\section*{Undercut of crusted resist from random pinholes: a wrong clearing law and its repair}

My first estimate of the time needed to undercut a crusted resist is \textbf{wrong}: it makes the exponent of the uncleared fraction linear in time. I set it down with the test that it fails, and then correct it.

\subsection*{Model and conventions}

I model a boron-implanted resist as a soluble layer under an insoluble, impermeable crust, with these premises.
\begin{enumerate}
\item The pinholes are points forming a homogeneous Poisson process of areal density $n$ on an unbounded plane, so the counts in disjoint regions are independent.
\item Every pinhole is open and filled with stripper at $t=0$. None opens later.
\item The problem is two-dimensional. From each pinhole a front spanning the thickness of the soluble layer moves radially at constant speed $v$, and the crust stays in place meanwhile.
\end{enumerate}
A point is cleared when the resist beneath the crust there has dissolved. I write $f(t)$ for the expected uncleared area fraction. By homogeneity it is also the probability that a chosen point is still uncleared.

To represent a crust with few natural defects I take an assumed density $n=100\,\mathrm{mm}^{-2}$ and an assumed speed $v=0.5\,\mu\mathrm{m/s}$. The target is $f_*=0.001$. All numbers below belong to this model.

\subsection*{The wrong attempt}

The area per pinhole is $1/n$. One undercut disc, of radius $vt$, reaches that area at the time $\tau$ given by
\begin{equation}
\pi v^2\tau^2=\frac{1}{n},\qquad \tau=\frac{1}{v\sqrt{\pi n}}.
\label{eq:tau}
\end{equation}
Here $\tau=113$ s and $v\tau=56.4\,\mu$m.

I now argue, wrongly, that because the pinholes lie at random, each uncleared point has a fixed chance per unit time of being reached, and that this rate is $1/\tau$:
\begin{equation}
\frac{df_{\mathrm w}}{dt}=-\frac{f_{\mathrm w}}{\tau}
\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
The subscript w marks the results of this attempt. With $f_{\mathrm w}(0)=1$ I get
\begin{equation}
f_{\mathrm w}(t)=e^{-t/\tau},\qquad
t_{\mathrm w}=\frac{\ln(1/f_*)}{v\sqrt{\pi n}}
\qquad\text{(wrong)},
\label{eq:wrong}
\end{equation}
and a wrong stripping time of $t_{\mathrm w}=779$ s.

This answer has the dimension of time, and it falls when I raise either $n$ or $v$. Those checks cannot expose the mistake. Dimensional analysis of $n$, $v$ and $t$ requires $f$ to be a function of $x=t/\tau$, but it leaves the function open.

\subsection*{The symptom}

The cleared area cannot exceed the summed areas of the discs, since overlap reduces the area they cover. To put this in terms of probabilities, let $N$ be the number of pinholes within a distance $vt$ of a chosen point. Its mean is
\begin{equation}
\langle N\rangle=\int_0^{2\pi}\!d\varphi\int_0^{vt}n\,r\,dr
=\pi n v^2t^2=x^2.
\label{eq:mean}
\end{equation}
The point is cleared if and only if $N\ge1$. For a non-negative integer variable the probability of $N\ge1$ is at most the mean, so any admissible law obeys
\begin{equation}
1-f(t)\le x^2.
\label{eq:bound}
\end{equation}
My attempt gives instead
\begin{equation}
1-f_{\mathrm w}=1-e^{-x}=x-\frac{x^2}{2}+\cdots,
\end{equation}
which starts linearly and lies above the bound at early times. At $t=\tau/10=11.3$ s it claims that 9.52\,\% of the area is clear. The discs, counted with no overlap at all, supply 1.0\,\%. I have dissolved at least 9.52 times as much resist as the stripper can have reached.

To find how long the violation lasts, I examine $g(x)=1-e^{-x}-x^2$. It has $g(0)=0$, $g'(0)=1$ and $g''=-e^{-x}-2<0$, and it is negative at $x=1$. It therefore has a single positive zero, $x_0=0.715$. The wrong law breaks the bound throughout $0<t<80.6$ s.

\subsection*{The faulty line}

Equation~\eqref{eq:tau} merely defines a time scale, and Eq.~\eqref{eq:wrong} follows correctly from Eq.~\eqref{eq:faulty}. The fault is the constant rate in Eq.~\eqref{eq:faulty}, where I turned randomness in position into randomness in time.

A constant rate would follow if new pinholes kept opening at random, $J$ per unit area and time, each clearing a fixed area $a$ at once. A point would then be hit at the rate $Ja$, and the exponent would be $Jat$. Premise 2 excludes such a supply. All my pinholes exist at the start, and what grows is the area belonging to each. A disc adds area at the rate $2\pi v^2t$, which vanishes at $t=0$ because the front has no length yet. Equation~\eqref{eq:faulty} has resist disappearing at a finite rate at that same instant.

\subsection*{The mended derivation}

Suppose a point is still uncleared at time $t$, so that the disc of radius $vt$ around it holds no pinhole. It is cleared during the next $dt$ if a pinhole lies in the surrounding ring of width $v\,dt$. By premise 1 the count in the ring is independent of the empty interior. To first order in $dt$ the probability is $n\cdot2\pi vt\cdot v\,dt$, so the clearing rate is
\begin{equation}
k(t)=2\pi n v^2t=\frac{2t}{\tau^2},\qquad
\frac{df}{dt}=-k(t)\,f.
\label{eq:rate}
\end{equation}
Integrating from $f(0)=1$ gives
\begin{equation}
f(t)=\exp\!\left(-\pi n v^2t^2\right)=e^{-x^2}.
\label{eq:right}
\end{equation}
Setting $f=f_*$, I obtain the time at which the expected uncleared fraction reaches the target, under premises 1 to 3:
\begin{equation}
t_*=\frac{1}{v}\sqrt{\frac{\ln(1/f_*)}{\pi n}}.
\label{eq:time}
\end{equation}

I check Eq.~\eqref{eq:right} without a rate equation. I scatter $M$ pinholes independently and uniformly over an area $M/n$ that contains the disc around my point. Each misses the disc with probability $1-x^2/M$, so the probability that all miss is
\begin{equation}
\left(1-\frac{x^2}{M}\right)^{M}\longrightarrow e^{-x^2}
\qquad(M\to\infty).
\end{equation}

The symptom is gone as well. Since $1-e^{-y}\le y$ for $y\ge0$, the bound~\eqref{eq:bound} holds at every time. The expansion $1-f=x^2-x^4/2+\cdots$ begins with the summed disc areas, and its next term is the loss through overlap. At $t=\tau/10$ the cleared fraction is 0.995\,\%, just under the bound.

\subsection*{Size of the error}

Dividing the wrong time by the right one gives
\begin{equation}
\frac{t_{\mathrm w}}{t_*}=\sqrt{\ln(1/f_*)},
\label{eq:ratio}
\end{equation}
independent of $n$ and $v$. The two laws cross at $t=\tau$, where both give $1/e$, so a comparison at that one time would hide the slip. The wrong time is too short for $f_*>1/e$ and too long for $f_*<1/e$. For the model of the boron-implanted resist I find:

\begin{center}
\begin{tabular}{cccc}
\hline
Target $f_*$ & Right $t_*$ (s) & Wrong $t_{\mathrm w}$ (s) & $t_{\mathrm w}/t_*$ \\
\hline
0.5 & 93.9 & 78.2 & 0.833 \\
0.1 & 171 & 260 & 1.52 \\
0.01 & 242 & 520 & 2.15 \\
0.001 & 297 & 779 & 2.63 \\
\hline
\end{tabular}
\end{center}

At my target the fronts have to travel $vt_*=148\,\mu$m, whereas the wrong law demands $390\,\mu$m. At the correct finishing time it still predicts 7.22\,\% uncleared, against the model's 0.10\,\%. The excess time $t_{\mathrm w}-t_*$ scales as $n^{-1/2}$, so a crust with a quarter as many defects doubles it.

Choosing a different constant rate does not repair the law. If I fit that rate to the correct curve at a fraction $f_1$, it becomes $\sqrt{\ln(1/f_1)}/\tau$, and the predicted time $t_{\mathrm{fit}}$ obeys
\begin{equation}
\frac{t_{\mathrm{fit}}}{t_*}=\sqrt{\frac{\ln(1/f_*)}{\ln(1/f_1)}}.
\end{equation}
A fit at the half-cleared point thus overestimates the time to my target by a factor of 3.16, which is worse than the first attempt.

The target $f_*$ varies along the logarithmic axis of the figure, where I plot $t_*$, $t_{\mathrm w}$ and $t_{\mathrm{fit}}$ with $n=100\,\mathrm{mm}^{-2}$, $v=0.5\,\mu\mathrm{m/s}$ and $f_1=0.5$ held fixed. Each constant-rate curve crosses the right one just once, $t_{\mathrm w}$ at $f_*=1/e$ and $t_{\mathrm{fit}}$ at $f_*=f_1$. For stricter targets both grow as $\ln(1/f_*)$ while $t_*$ grows only as its square root, so the error widens the more completely I want the resist removed.

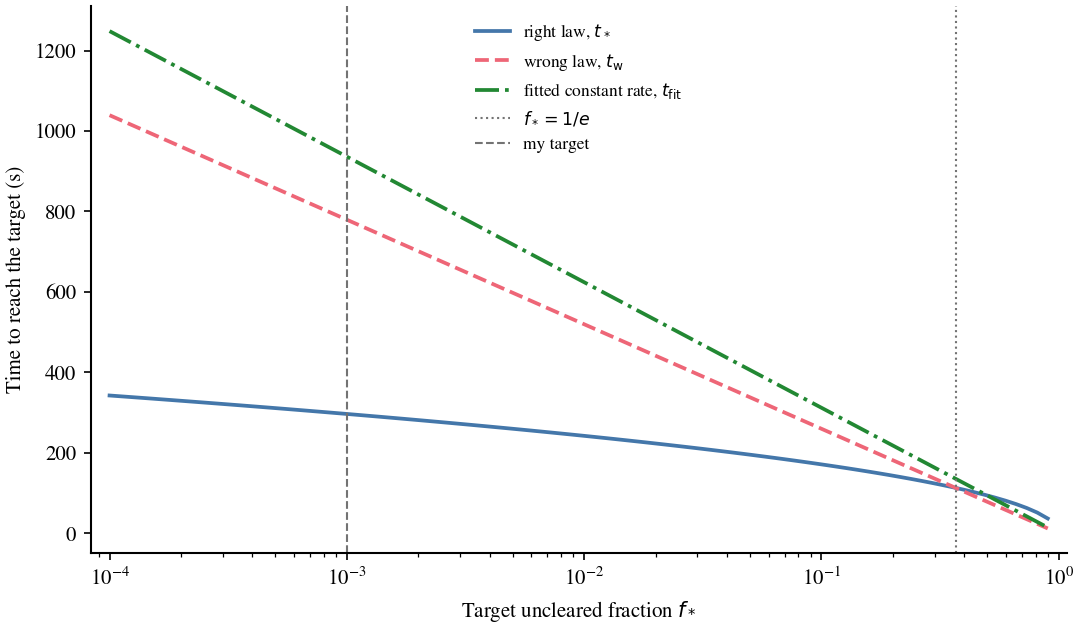

The stripping time for the model is $t_*=297$ s. The linear exponent gave 779 s, too long by 483 s, or by a factor of 2.63.